# The matching polynomial as a phase average, and the resonance energy of benzene

## Conventions

I describe a conjugated carbon skeleton by a simple graph $G$ with $n$ vertices, one for each $p$ orbital, and $M$ edges, one for each bond. My premises are those of the Hückel model: orthonormal orbitals, one site energy $\alpha$, one hopping integral $\beta<0$ on every edge, no hopping between unbonded sites, and no interaction between electrons. The Hamiltonian is $H=\alpha I+\beta A$, with $A$ the adjacency matrix. An eigenvalue $x$ of $A$ gives the orbital energy $\alpha+\beta x$, so positive $x$ means bonding.

I take neutral systems with $n$ π electrons. I order the levels as $x_0\ge x_1\ge\dots\ge x_{n-1}$ and fill them in this order, at most two electrons to a level. With occupation numbers $g_j$,

$$E_\pi=n\alpha+\beta W,\qquad W=\sum_j g_jx_j .$$

A larger $W$ means a lower energy.

I also attach phases to the edges. The matrix $A_\theta$ has the entry $e^{i\theta_{uv}}$ if $uv$ is an edge and zero otherwise, with $\theta_{vu}=-\theta_{uv}$. It is Hermitian, and I write its characteristic polynomial as

$$P_\theta(x)=\det(xI-A_\theta).$$

A *signing* $\sigma$ is a choice in which every phase is $0$ or $\pi$, so that every edge carries $+1$ or $-1$. A *cycle* $Z$ is a closed path through at least three distinct vertices. Its *flux* $\Phi_Z$ is the sum of the phases met on going round it once. Reversing the direction changes the sign of $\Phi_Z$ and leaves $\cos\Phi_Z$ unchanged.

A *$k$-matching* is a set of $k$ edges no two of which share a vertex. With $p_k(G)$ the number of $k$-matchings and $p_0=1$, the *matching polynomial* is

$$\mu(G,x)=\sum_{k\ge0}(-1)^k\,p_k(G)\,x^{n-2k}. \tag{1}$$

For the graph without vertices I set $\mu=1$.

## Problem 1. Where do the phases enter the determinant?

Expand $P_\theta(x)$ and separate the terms that depend on the phases from those that do not.

**Solution.** I start from the Leibniz formula,

$$P_\theta(x)=\sum_\tau \operatorname{sgn}(\tau)\prod_u (xI-A_\theta)_{u,\tau(u)},$$

and split each permutation $\tau$ into disjoint permutation cycles. One of length $\ell$ contributes $(-1)^{\ell-1}$ to the sign, so each term factorises into pieces of three kinds.

- A fixed point contributes the diagonal entry $x$.
- A transposition of $u$ and $v$ contributes zero unless $uv$ is an edge. For an edge it contributes $(-1)(-e^{i\theta_{uv}})(-e^{i\theta_{vu}})=-1$, and the phase cancels.
- A permutation cycle of length $\ell\ge3$ contributes zero unless it runs along a cycle $Z$ of the graph. In that case it contributes $(-1)^{\ell-1}(-1)^\ell e^{i\Phi_Z}=-e^{i\Phi_Z}$. The same cycle can be traversed in the opposite direction, and the two directions together give $-2\cos\Phi_Z$.

Now I fix the set $\mathcal Z$ of vertex-disjoint graph cycles used by the permutation and sum over what happens on the remaining vertices. These form the graph $G-\mathcal Z$, obtained by deleting the vertices of the cycles together with all edges that touch them. There the permutation consists of transpositions and fixed points. The transpositions form a $k$-matching with weight $(-1)^k$, and each uncovered vertex supplies a factor $x$. By (1), this sum is $\mu(G-\mathcal Z,x)$. Writing the term with empty $\mathcal Z$ separately, I obtain

$$P_\theta(x)=\mu(G,x)+\sum_{\mathcal Z\ne\emptyset}\mu(G-\mathcal Z,x)\prod_{Z\in\mathcal Z}\bigl(-2\cos\Phi_Z\bigr). \tag{2}$$

The phases therefore enter through the cycle fluxes, and the matching polynomial is the part of the determinant that contains no cycle. For a graph without cycles the sum in (2) is empty, and $P_\theta=\mu$ for every choice of phases.

## Problem 2. Remove the cycles by averaging

Let the edge phases be independent random variables with $\langle e^{i\theta_e}\rangle=0$ on each edge $e$. Find $\langle P_\theta(x)\rangle$. For a connected graph, show that it suffices to randomise $M-n+1$ edges. Check the result on a square with one diagonal.

**Solution.** I take one nonempty $\mathcal Z$ in (2) and write each factor $2\cos\Phi_Z$ as $e^{i\Phi_Z}+e^{-i\Phi_Z}$. The product becomes a sum of monomials. The cycles of $\mathcal Z$ share no edge, so in each monomial every edge of $\mathcal Z$ occurs once, as $e^{i\theta_e}$ or as $e^{-i\theta_e}$. By independence, the mean of the monomial is the product of the means of these factors, which vanish. The first term of (2) survives:

$$\langle P_\theta(x)\rangle=\mu(G,x). \tag{3}$$

Phases distributed uniformly over a full turn satisfy the premise. So do the phases $0$ and $\pi$ taken with equal probability, and this choice gives the Godsil–Gutman identity

$$\mu(G,x)=\frac1{2^M}\sum_\sigma\det(xI-A_\sigma). \tag{4}$$

A single factor of zero mean is enough to remove a monomial. In a connected graph I choose a spanning tree, which has $n-1$ edges, and set their phases to zero. A tree contains no cycle, so every cycle uses at least one of the other $M-n+1$ edges. Randomising those edges already gives (3), and the sum in (4) can be reduced to $2^{M-n+1}$ signings with the corresponding normalisation.

For the check I take the square $a,b,c,d$ with the diagonal $ac$. It has five edges and two matchings of two edges, $\{ab,cd\}$ and $\{bc,da\}$, so $\mu=x^4-5x^2+2$. I give the triangles $a\to b\to c\to a$ and $a\to c\to d\to a$ the fluxes $\Phi_1$ and $\Phi_2$. They traverse the diagonal in opposite directions, so the perimeter has the flux $\Phi_1+\Phi_2$. Deleting a triangle leaves one vertex, deleting the perimeter leaves none, and no two cycles are disjoint. Equation (2) gives

$$P_\theta=x^4-5x^2+2-2x(\cos\Phi_1+\cos\Phi_2)-2\cos(\Phi_1+\Phi_2).$$

Over the four choices $\Phi_1,\Phi_2\in\{0,\pi\}$, each of the three cosines is $+1$ twice and $-1$ twice, and the mean is $\mu$. The fixed choice $\Phi_1=\Phi_2=\pi/2$ removes the triangle terms but leaves $\mu+2$, because the perimeter then has flux $\pi$.

## Problem 3. Turn the average into a reference energy

Show that all zeros of $\mu(G,x)$ are real, and use them to define a resonance energy.

**Solution.** Each $P_\theta$ has real zeros, since $A_\theta$ is Hermitian. Averaging does not in itself preserve this property: the mean of $(x-1)^2$ and $(x+1)^2$ is $x^2+1$. I therefore need a separate argument.

I pick a vertex $v$. A matching either leaves $v$ uncovered or contains one edge $vu$ to a neighbour $u$. Sorting the terms of (1) in this way gives

$$\mu(G,x)=x\,\mu(G-v,x)-\sum_{u\sim v}\mu(G-v-u,x). \tag{5}$$

Let $\operatorname{Im}x>0$. I claim that $\mu(G,x)\ne0$, and that the ratio

$$Q(G,v)=\frac{\mu(G,x)}{\mu(G-v,x)}$$

has a positive imaginary part for every vertex $v$. For a single vertex $Q=x$, and the claim holds. Suppose it holds for all graphs with fewer vertices than $G$. Then $\mu(G-v,x)\ne0$, and I may divide (5) by it:

$$Q(G,v)=x-\sum_{u\sim v}\frac1{Q(G-v,u)}.$$

Since $\operatorname{Im}(-1/Q)=\operatorname{Im}Q/|Q|^2$, each neighbour adds a positive amount to the imaginary part. Thus $\operatorname{Im}Q(G,v)\ge\operatorname{Im}x>0$, which also implies $\mu(G,x)\ne0$. This completes the induction. The coefficients of $\mu$ are real, so a zero in the lower half-plane would have a conjugate zero in the upper one. All zeros are therefore real, which is the Heilmann–Lieb theorem.

I order the zeros as $z_0\ge z_1\ge\dots\ge z_{n-1}$ and fill them with the same occupation numbers as the molecular levels. This defines the reference value and the *topological resonance energy*:

$$W_{\rm ref}=\sum_jg_jz_j,\qquad \mathrm{TRE}=W-W_{\rm ref}. \tag{6}$$

Unless I specify phases, $W$ belongs to the graph with all phases zero. The molecule's energy minus the reference energy is $\beta\,\mathrm{TRE}=-|\beta|\,\mathrm{TRE}$. So TRE is measured in units of $|\beta|$, and a positive value means that the cycle terms of (2) stabilise the molecule. For a graph without cycles, Problem 1 gives $\mathrm{TRE}=0$.

## Problem 4. The ring

For the ring $C_n$ with $n\ge3$, express $\mu$ through the Hückel and Möbius polynomials, and find its zeros.

**Solution.** The ring contains one cycle, whose deletion leaves no vertex. With $\Phi$ its flux, (2) reduces to

$$P(x,\Phi)=\mu(C_n,x)-2\cos\Phi. \tag{7}$$

A signing with an even number of negative edges has $\Phi=0$ modulo $2\pi$ and gives the Hückel polynomial $P_{\rm H}=\mu-2$. A signing with an odd number has $\Phi=\pi$ and gives the Möbius polynomial $P_{\rm M}=\mu+2$. Reversing the sign of one chosen edge pairs each even signing with an odd one, so each class has $2^{n-1}$ members. Equations (4) and (7) then give

$$\mu(C_n,x)=\tfrac12\bigl[P_{\rm H}(x)+P_{\rm M}(x)\bigr]=P(x,\pi/2). \tag{8}$$

The last equality tells me that the reference levels of a ring are the eigenvalues of one Hermitian matrix, that of the ring with flux $\pi/2$.

To diagonalise the ring I use the fact that (7) depends on the total flux, and I spread the flux evenly, with $\Phi/n$ on each edge. Numbering the sites $r$ modulo $n$,

$$(A_\theta\psi)_r=e^{i\Phi/n}\psi_{r+1}+e^{-i\Phi/n}\psi_{r-1}.$$

The $n$ independent vectors $\psi_r=e^{2\pi ilr/n}$, with $l$ an integer modulo $n$, are eigenvectors with the eigenvalues

$$\lambda_l=2\cos q_l,\qquad q_l=\frac{2\pi l+\Phi}{n}. \tag{9}$$

At $\Phi=\pi/2$ and $l=0,\dots,n-1$ the angles are $(4l+1)\pi/2n$. Those below $\pi$ supply the multiples $1,5,9,\dots$ of $\pi/2n$. Each angle above $\pi$ I replace by $2\pi-q_l$, which has the same cosine, and these supply the multiples $3,7,11,\dots$. Every odd multiple of $\pi/2n$ between $0$ and $\pi$ then occurs once:

$$z_j=2\cos\frac{(2j+1)\pi}{2n},\qquad j=0,\dots,n-1. \tag{10}$$

The Chebyshev polynomial is defined by $T_n(\cos q)=\cos nq$. The polynomial $2\cdot T_n(x/2)$ is monic of degree $n$ and has the zeros (10), so

$$\mu(C_n,x)=2\cdot T_n(x/2). \tag{11}$$

## Problem 5. Closed forms for even rings

For even $n\ge4$, find $W(\Phi)$, the reference value, and the resonance energies of the Hückel and Möbius rings.

**Solution.** By (7) the spectrum depends on $\cos\Phi$, so I may restrict myself to $0\le\Phi\le\pi$. Shifting $l$ by $n/2$ shifts $q_l$ by $\pi$ and reverses the sign of $\lambda_l$. If I find $n/2$ consecutive values of $l$ with $|q_l|\le\pi/2$, their levels are non-negative and the others are non-positive, so I can take them as the doubly occupied set. There are two cases, with $\nu$ a positive integer.

- For $n=4\nu+2$ the set is $l=-\nu,\dots,\nu$. The mean of its angles is $\bar q=\Phi/n$.
- For $n=4\nu$ the set is $l=-\nu,\dots,\nu-1$. The mean of its angles is $\bar q=(\Phi-\pi)/n$.

For $L$ angles with equal spacing $\delta$ and mean $\bar q$, the geometric series gives

$$\sum\cos q_l=\cos\bar q\;\frac{\sin(L\delta/2)}{\sin(\delta/2)}.$$

Here $L=n/2$ and $\delta=2\pi/n$, so the sine in the numerator equals one. With a factor of two from (9) and another from the double occupation,

$$W(\Phi)=\frac4{\sin(\pi/n)}\times\begin{cases}\cos\dfrac{\Phi}{n}, & n=4\nu+2,\\ \cos\dfrac{\pi-\Phi}{n}, & n=4\nu.\end{cases} \tag{12}$$

By (8) the reference value is $W(\pi/2)$. At this flux $|\bar q|=\pi/2n$ in both cases, so one formula covers all even rings:

$$W_{\rm ref}=\frac{4\cos(\pi/2n)}{\sin(\pi/n)}=\frac2{\sin(\pi/2n)}. \tag{13}$$

At $\Phi=0$ and $\Phi=\pi$, the value of $|\bar q|$ is either $0$ or $\pi/n$. Subtracting (13) from (12) gives, for these two values respectively,

$$\Delta_+(n)=\frac{4\,[1-\cos(\pi/2n)]}{\sin(\pi/n)},\qquad \Delta_-(n)=-\frac{4\,[\cos(\pi/2n)-\cos(\pi/n)]}{\sin(\pi/n)}. \tag{14}$$

The cosine decreases between $0$ and $\pi$, so $\Delta_+>0$ and $\Delta_-<0$. The resonance energies are assigned as follows.

| Ring size | Hückel ring, $\Phi=0$ | Möbius ring, $\Phi=\pi$ |
|---|---|---|
| $n=4\nu+2$ | $\Delta_+(n)$, stabilised | $\Delta_-(n)$, destabilised |
| $n=4\nu$ | $\Delta_-(n)$, destabilised | $\Delta_+(n)$, stabilised |

I have thus obtained Hückel's $4\nu+2$ rule and its reversal for Möbius rings. Expanding the sines and cosines in (14) for large $n$ gives $n\Delta_+\to\pi/2$ and $n\Delta_-\to-3\pi/2$. Both resonance energies therefore fall off as $1/n$, and the ratio of their magnitudes tends to three.

## Problem 6. The resonance energy without the zeros

For a bipartite graph with arbitrary phases, express $W(\theta)-W_{\rm ref}$ as an integral over the two polynomials. Specialise to even rings.

**Solution.** In a bipartite graph the vertices fall into two classes, and every edge joins one class to the other. Let $S$ be diagonal, with $+1$ on one class and $-1$ on the other. Then $SA_\theta S=-A_\theta$, so the spectrum is symmetric about zero. The zeros of $\mu$ are symmetric as well, because all powers of $x$ in (1) have the same parity. With $n$ electrons the positive levels are full and the negative ones empty, hence

$$W(\theta)=\sum_j|x_j|,\qquad W_{\rm ref}=\sum_j|z_j|.$$

To represent the absolute values I use, for real $a$ and $b$,

$$\int_0^\infty\ln\frac{y^2+a^2}{y^2+b^2}\,dy=\pi\,(|a|-|b|).$$

This holds because the integral vanishes at $|a|=|b|$, and its derivative with respect to $a>0$ is $\int_0^\infty 2a\,dy/(y^2+a^2)=\pi$. I set $a=x_j$ and $b=z_j$ and sum over $j$. Since $|P_\theta(iy)|^2=\prod_j(y^2+x_j^2)$, and likewise for $\mu$, the integrand becomes $2\ln|P_\theta(iy)/\mu(G,iy)|$.

A symmetric spectrum with $s$ nonzero pairs $\pm x_j$ gives

$$P_\theta(iy)=i^n\,y^{n-2s}\prod_{x_j>0}(y^2+x_j^2),$$

and $\mu(G,iy)$ has the same form. Their ratio is therefore positive for $y>0$, and I can drop the modulus. The result is an integral of Coulson's type:

$$W(\theta)-W_{\rm ref}=\frac2\pi\int_0^\infty\ln R_\theta(y)\,dy,\qquad R_\theta(y)=\frac{P_\theta(iy)}{\mu(G,iy)}. \tag{15}$$

For an even ring I put $y=2\sinh t$, so that $iy=2\cos(\pi/2-it)$. Equation (11) gives $\mu(C_n,iy)=2(-1)^{n/2}\cosh nt$, and with (7),

$$W(\Phi)-W_{\rm ref}=\frac4\pi\int_0^\infty\cosh t\;\ln\!\left[1-\frac{(-1)^{n/2}\cos\Phi}{\cosh nt}\right]dt. \tag{16}$$

For all $t>0$ the logarithm has the sign of $-(-1)^{n/2}\cos\Phi$. This reproduces the four signs in the table of Problem 5 without any listing of occupied levels.

## Problem 7. May I average the energy instead of the polynomial?

For a bipartite graph, compare $W_{\rm ref}$ with the mean of $W$ over all signings. For even rings, evaluate both the mean over signings and the mean over a uniformly distributed flux.

**Solution.** By (4), the mean of $R_\sigma(y)$ over the signings is one at every $y>0$. The inequality $\ln R\le R-1$ then gives $\langle\ln R_\sigma(y)\rangle\le0$. The mean is a finite sum, so I can take it inside the integral (15):

$$\langle W\rangle_\sigma\le W_{\rm ref}. \tag{17}$$

Equality requires $R_\sigma(y)=1$ for every signing and every $y>0$, which means that every $P_\sigma$ equals $\mu$. By (7) this fails for a ring, where the inequality is therefore strict.

For an even ring, both cases of (12) give the same two means:

$$\langle W\rangle_\sigma=\frac{W(0)+W(\pi)}2=2\cot\frac\pi{2n}=W_{\rm ref}\cos\frac\pi{2n},$$

$$\langle W\rangle_\Phi=\frac1\pi\int_0^\pi W(\Phi)\,d\Phi=\frac{4n}\pi=W_{\rm ref}\,\frac{\sin(\pi/2n)}{\pi/2n}. \tag{18}$$

For $0<u<\pi/2$ one has $\cos u<(\sin u)/u<1$. Hence

$$\langle W\rangle_\sigma<\langle W\rangle_\Phi<W_{\rm ref}.$$

The two phase distributions give the same mean polynomial, by (3), but different mean energies. To obtain the reference in (6) I must keep the order of operations: first average the polynomial, then find its zeros, then fill them.

## Problem 8. The four-membered ring

Find the resonance energy of cyclobutadiene, modelled as $C_4$ with four equal hopping integrals.

**Solution.** The square has four edges and two pairs of opposite edges, so $p_1=4$ and $p_2=2$. With (1) and (7),

$$\mu=x^4-4x^2+2,\qquad P_{\rm H}=x^2(x^2-4),\qquad P_{\rm M}=(x^2-2)^2.$$

The Hückel levels are $2,0,0,-2$. Two electrons occupy the level at $2$. The other two contribute nothing to $W$, however I distribute them over the zero levels, so $W=4$.

The zeros of $\mu$ satisfy $x^2=2\pm\sqrt2$. The positive ones are $z_0=$ 1.848 and $z_1=$ 0.765. From $z_0^2+z_1^2=4$ and $z_0z_1=\sqrt2$ I get $(z_0+z_1)^2=4+2\sqrt2$. Thus $W_{\rm ref}=2\sqrt{4+2\sqrt2}=$ 5.226, and

$$\mathrm{TRE}(C_4)=4-2\sqrt{4+2\sqrt2}=\Delta_-(4).$$

Its value is -1.226, a destabilisation. The Möbius square has all four electrons at $x=\sqrt2$. It has $W=4\sqrt2$ and the positive resonance energy $\Delta_+(4)=$ 0.431.

## Problem 9. Benzene

Model benzene as $C_6$ with six equal hopping integrals and six π electrons. Construct its matching polynomial by counting and by averaging. Find its topological resonance energy, check the value with the integral (15), and compare it with cyclobutadiene.

**Solution.** *Counting.* The hexagon has $p_1=6$ edges. Of the $\binom{6}{2}$ pairs of edges, six share a vertex, which leaves $p_2=9$. The 3-matchings are the two Kekulé structures, so $p_3=2$. By (1),

$$\mu(C_6,x)=x^6-6x^4+9x^2-2.$$

*Averaging.* Equation (9) gives the levels $2,1,1,-1,-1,-2$ at $\Phi=0$. At $\Phi=\pi$ it gives $\sqrt3$, $0$ and $-\sqrt3$, each twice. Half of the $2^6$ signings belong to each spectrum, with the polynomials

$$P_{\rm H}=(x^2-4)(x^2-1)^2=x^6-6x^4+9x^2-4,$$

$$P_{\rm M}=x^2(x^2-3)^2=x^6-6x^4+9x^2.$$

Their mean has the constant term $-2$ and agrees with the polynomial I found by counting, as (8) requires.

*Reference levels.* The matching polynomial factorises as

$$\mu(C_6,x)=(x^2-2)(x^4-4x^2+1),$$

so its zeros satisfy $x^2=2$ or $x^2=2\pm\sqrt3$. The positive ones are $(\sqrt6+\sqrt2)/2$, $\sqrt2$ and $(\sqrt6-\sqrt2)/2$. These equal $2\cos(\pi/12)$, $2\cos(\pi/4)$ and $2\cos(5\pi/12)$, in agreement with (10). Each holds two electrons, and I compare them with the Hückel levels one by one.

| Index | Hückel level $x_j$ | Reference level $z_j$ | Contribution $2(x_j-z_j)$ |
|---|---|---|---|
| $j=0$ | 2.000 | 1.932 | 0.136 |
| $j=1$ | 1.000 | 1.414 | -0.828 |
| $j=2$ | 1.000 | 0.518 | 0.965 |

The two reference levels $z_1$ and $z_2$ lie on either side of the degenerate Hückel pair, so their contributions have opposite signs. The totals are $W=8$ and $W_{\rm ref}=2(\sqrt6+\sqrt2)=$ 7.727. Their difference is

$$\mathrm{TRE}(C_6)=8-2\sqrt6-2\sqrt2=8\left(1-\cos\frac\pi{12}\right)=\Delta_+(6). \tag{19}$$

*Check by the integral.* At $x=iy$ the ratio $P_{\rm H}/\mu$ follows from the two polynomials above, and (15) becomes

$$\mathrm{TRE}(C_6)=\frac2\pi\int_0^\infty\ln\!\left(1+\frac2{y^6+6y^4+9y^2+2}\right)dy.$$

Numerical integration gives 0.27259, and the closed form (19) gives 0.27259.

*The other signings.* The Möbius hexagon has $W=4\sqrt3$ and the resonance energy $\Delta_-(6)=$ -0.799. The mean of $W$ over all signings is 7.464, and the mean over a uniform flux is 7.639. Both lie below $W_{\rm ref}$, in the order derived in Problem 7.

Subtracting the reference value (13) from $W(\Phi)$ in (12) connects the Hückel ring at $\Phi=0$ to the Möbius ring at $\Phi=\pi$, and I plot this difference for the neutral hexagon and square with equal hopping integrals. Benzene falls from 0.273 to -0.799, while cyclobutadiene rises from -1.226 to 0.431, and both curves cross zero at $\Phi=\pi/2$, where the characteristic polynomial equals $\mu$. Both curves are concave, so each ring loses more on one side of this flux than it gains on the other, which is why the mean energies lie below the reference.

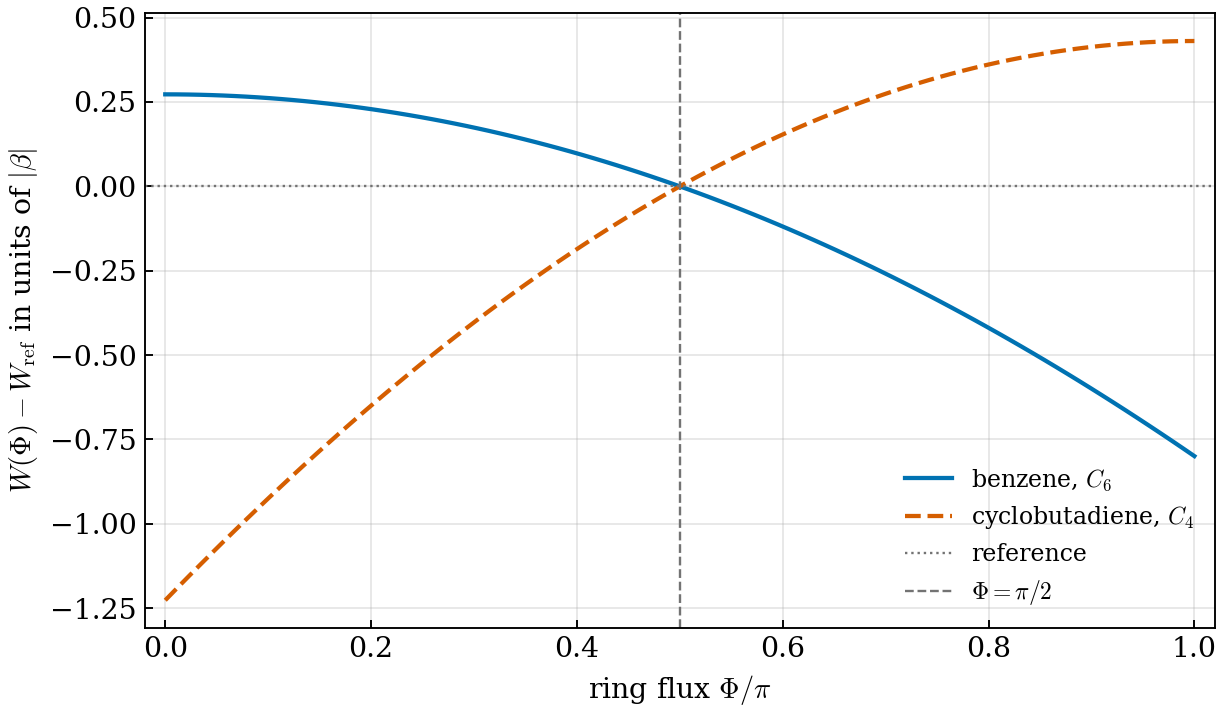

*Energy scale.* With an assumed model parameter $|\beta|=$ 2.5 eV, the model hexagon lies 0.68 eV below its reference, or 66 kJ/mol. This energy scales in proportion to $|\beta|$, while the value in units of $|\beta|$ is fixed by the graph and the electron count.

*Result.* For neutral rings with equal hopping integrals and non-interacting electrons, measured against the zeros of the phase-averaged polynomial, cyclobutadiene is destabilised, with $\mathrm{TRE}=$ -1.226, and benzene is stabilised, with $\mathrm{TRE}=$ +0.273, both in units of $|\beta|$.